# Minimum time step for positive consistent-mass finite elements

A dopant concentration $c(x,t)\ge 0$ obeys $\partial_t c = D\,\partial_x^2 c$ with constant $D>0$ and zero flux at both ends of the domain. The mesh is uniform with spacing $h$ and nodes $0,1,\dots,N$, where $N\ge 2$. Time advances by backward Euler with step $\Delta t>0$. A matrix is called nonnegative when each of its entries is nonnegative. The central parameter is

$$r=\frac{D\,\Delta t}{h^2}.$$

Cover each solution until you have answered the prediction question in front of it.

## Problem 1: Build the discrete system

Expand $c$ in the piecewise linear hat functions $\varphi_j$, with $\varphi_j=1$ at node $j$ and $0$ at the other nodes. Derive the linear system for one time step.

**Predict first:** two neighbouring hats overlap on one element. Which sign does their overlap give in the mass matrix, and which in the stiffness matrix?

### Solution

Multiply the diffusion equation by $\varphi_i$ and integrate by parts. The boundary term vanishes because the flux is zero at the ends:

$$\sum_j \dot c_j\int\varphi_i\varphi_j\,dx=-D\sum_j c_j\int\varphi_i'\varphi_j'\,dx .$$

On an element $0\le x\le h$ the two local functions are $1-x/h$ and $x/h$. Their integrals are

$$\int_0^h\Big(1-\frac xh\Big)^2dx=\frac h3,\qquad \int_0^h\Big(1-\frac xh\Big)\frac xh\,dx=\frac h6,\qquad \int_0^h\Big(-\frac1h\Big)\frac1h\,dx=-\frac1h .$$

The overlap is therefore positive in the mass matrix and negative in the stiffness matrix. Summing over elements gives a mass matrix $h\,m$ and a stiffness matrix $(D/h)\,k$, with these dimensionless rows:

| Row | $m$ | $k$ |
|---|---|---|
| interior | $\tfrac16,\ \tfrac23,\ \tfrac16$ | $-1,\ 2,\ -1$ |
| left end | $\tfrac13,\ \tfrac16$ | $1,\ -1$ |

The right end mirrors the left. Backward Euler evaluates the diffusion term at the new time. After division by $h$,

$$a\,c^{\,n+1}=m\,c^{\,n},\qquad a=m+r\,k .$$

## Problem 2: Find the sign condition

For which $r$ are all off-diagonal entries of $a$ nonpositive?

**Predict first:** does a shorter time step help or hurt?

### Solution

The nonzero off-diagonal entries of $m$ are $1/6$, and those of $k$ are $-1$. Each coupling between neighbours in $a$ is thus

$$a_{i,i\pm1}=\frac16-r .$$

It is nonpositive if and only if

$$\boxed{\;\frac{D\,\Delta t}{h^2}\ge\frac16\quad\Longleftrightarrow\quad \Delta t\ge\Delta t_{\min}=\frac{h^2}{6D}\;}$$

A shorter step hurts: it shrinks the negative diffusive coupling while the positive mass coupling stays fixed.

## Problem 3: Turn signs into positivity

Show that $r\ge 1/6$ guarantees $c^{\,n+1}\ge0$ at every node whenever $c^{\,n}\ge0$ at every node.

**Predict first:** the right-hand side $m\,c^{\,n}$ is nonnegative because $m$ is. Which property of $a^{-1}$ would finish the proof?

### Solution

It suffices that $a^{-1}$ is nonnegative. This follows from a lemma.

**Lemma.** Let a matrix $b$ have positive diagonal entries, nonpositive off-diagonal entries and positive row sums. Then $b^{-1}$ exists and is nonnegative.

**Proof.** Let $\Delta$ be the diagonal part of $b$, and write $b=\Delta(1-P)$ with $P=1-\Delta^{-1}b$. The diagonal of $P$ is zero and its other entries are $-b_{ij}/b_{ii}\ge0$. Its row sums are

$$\sum_jP_{ij}=1-\frac{1}{b_{ii}}\sum_j b_{ij}<1 .$$

The largest row sum is a matrix norm of $P$, so the geometric series converges:

$$b^{-1}=\big(1+P+P^2+\cdots\big)\Delta^{-1}.$$

Every term is nonnegative. $\square$

Now apply it to $a$. The rows of $k$ sum to zero, so the row sums of $a$ are those of $m$: $1$ in the interior and $1/2$ at the ends. The diagonal entries are positive. With $r\ge1/6$ the off-diagonal entries are nonpositive, hence $a^{-1}\ge0$ and $c^{\,n+1}=a^{-1}m\,c^{\,n}\ge0$. Linear interpolation between nonnegative nodal values keeps the profile nonnegative between nodes as well.

## Problem 4: Test whether a shorter step could still be safe

The lemma gives a sufficient condition. Show that for $0<r<1/6$ some nonnegative profile acquires a negative value in one step.

**Predict first:** start with a pulse at a single node. Will the first or the second neighbour turn negative?

### Solution

Let $\ell$ be the diagonal matrix of the row sums of $m$. The rows in Problem 1 give $m=\ell-k/6$, so

$$a=\ell+\Big(r-\frac16\Big)k,\qquad (6r-1)\,m=6r\,\ell-a .$$

Multiplication by $a^{-1}$ yields the update matrix

$$u=a^{-1}m=\frac{6r\,a^{-1}\ell-1}{6r-1}.$$

Set $q=1/6-r$, so that $0<q<1/6$, and let $S$ be diagonal with entries $(-1)^i$. The matrix $b=SaS$ has off-diagonal entries $-q$ between neighbours. Its diagonal entries are $1-2q$ in the interior and $1/2-q$ at the ends. Its row sums are $1-4q$ and $1/2-2q$, both positive. The lemma applies to $b$.

In its series, $P$ has positive entries between neighbours, so $P^2$ has positive entries between second neighbours. Hence $(b^{-1})_{i,i+2}>0$. The signs in $S$ agree at nodes $i$ and $i+2$, so $(a^{-1})_{i,i+2}>0$ too. Therefore

$$u_{i,i+2}=\frac{6r\,(a^{-1})_{i,i+2}\,\ell_{i+2,i+2}}{6r-1}<0 .$$

A pulse at node $i+2$ makes node $i$ negative: the second neighbour fails. Direct inversion on a three-node mesh displays the sign change explicitly:

$$u_{0,2}=\frac{3r(6r-1)}{2(1+3r)(1+12r)} .$$

Together with Problem 3, this makes $r\ge1/6$ necessary and sufficient for every nonnegative nodal profile to stay nonnegative.

## Problem 5: Lump the mass

Replace $m$ by $\ell$ on both sides of the time step. What happens to the lower bound on $\Delta t$?

**Predict first:** which term in $1/6-r$ disappears?

### Solution

The system becomes $(\ell+r\,k)\,c^{\,n+1}=\ell\,c^{\,n}$. Since $\ell$ is diagonal, the coupling between neighbours is $-r<0$ for every $\Delta t>0$. The diagonal entries and row sums remain positive, so the lemma gives a nonnegative inverse. The right-hand side is nonnegative as well. Lumping removes the lower bound.

## Problem 6: Antimony in silicon

Model antimony diffusion in silicon at 900 °C on a mesh with $h=$ 5 nm. Take the constant diffusivity $D=D_0\exp(-E_a/k_BT)$ with assumed parameters $D_0=$ 0.2 cm²/s and $E_a=$ 3.6 eV. Find the minimum step. Then test steps of 200 s and 900 s on a five-node mesh whose middle node starts at 1 × 10¹⁸ cm⁻³, with the other nodes at zero.

**Predict first:** if $h$ is halved, by what factor does the minimum step change?

### Solution

The temperature is $T=$ 1173.15 K, and the model diffusivity is $D=$ 6.85 × 10⁻¹⁷ cm²/s. The bound becomes

$\Delta t_{\min}=h^2/(6D)=$ 608 s.

Halving $h$ divides this bound by four.

The two test steps have $r=$ 0.0548 and $r=$ 0.247. The first lies below $1/6$ and the second above it. Solving the five-node systems gives these concentrations in cm⁻³ after one step:

| Node | Consistent, 200 s | Lumped, 200 s | Consistent, 900 s |
|---|---|---|---|
| middle | 8.30 × 10¹⁷ | 9.06 × 10¹⁷ | 6.01 × 10¹⁷ |
| first neighbour | 9.92 × 10¹⁶ | 4.49 × 10¹⁶ | 1.87 × 10¹⁷ |
| second neighbour | −2.86 × 10¹⁶ | 4.44 × 10¹⁵ | 2.57 × 10¹⁶ |

The short consistent step produces the negative second neighbour predicted in Problem 4. Lumping removes it at the same step, and so does the longer consistent step.

Consistent and lumped masses are compared through the second-neighbour concentration after one step, plotted against $\Delta t$ for the same five-node pulse, with $h=$ 5 nm and the temperature of 900 °C held fixed. The consistent result is negative for steps shorter than $\Delta t_{\min}=$ 608 s and crosses zero there, while the lumped result stays positive for every nonzero step shown.

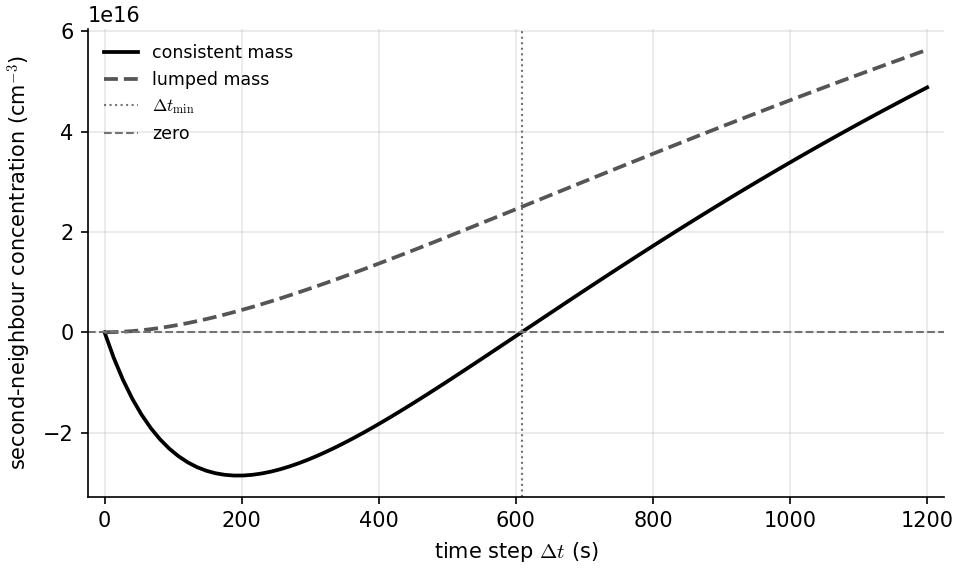

**Predict once more:** does the negative value mean that dopant has been lost?

It does not. The columns of $k$ sum to zero, so summing all rows of either system leaves the dose unchanged:

$$h\Big(\frac{c_0}{2}+c_1+c_2+c_3+\frac{c_4}{2}\Big)=\text{constant}.$$

The negative end values are balanced by excess dopant at the other nodes.

To keep the consistent mass matrix and the 200 s step, solve $r\ge1/6$ for the spacing instead:

$h\le\sqrt{6D\,\Delta t}=$ 2.87 nm.

For this model, either a mesh with $h\le$ 2.87 nm or a lumped mass matrix guarantees positivity at the shorter step.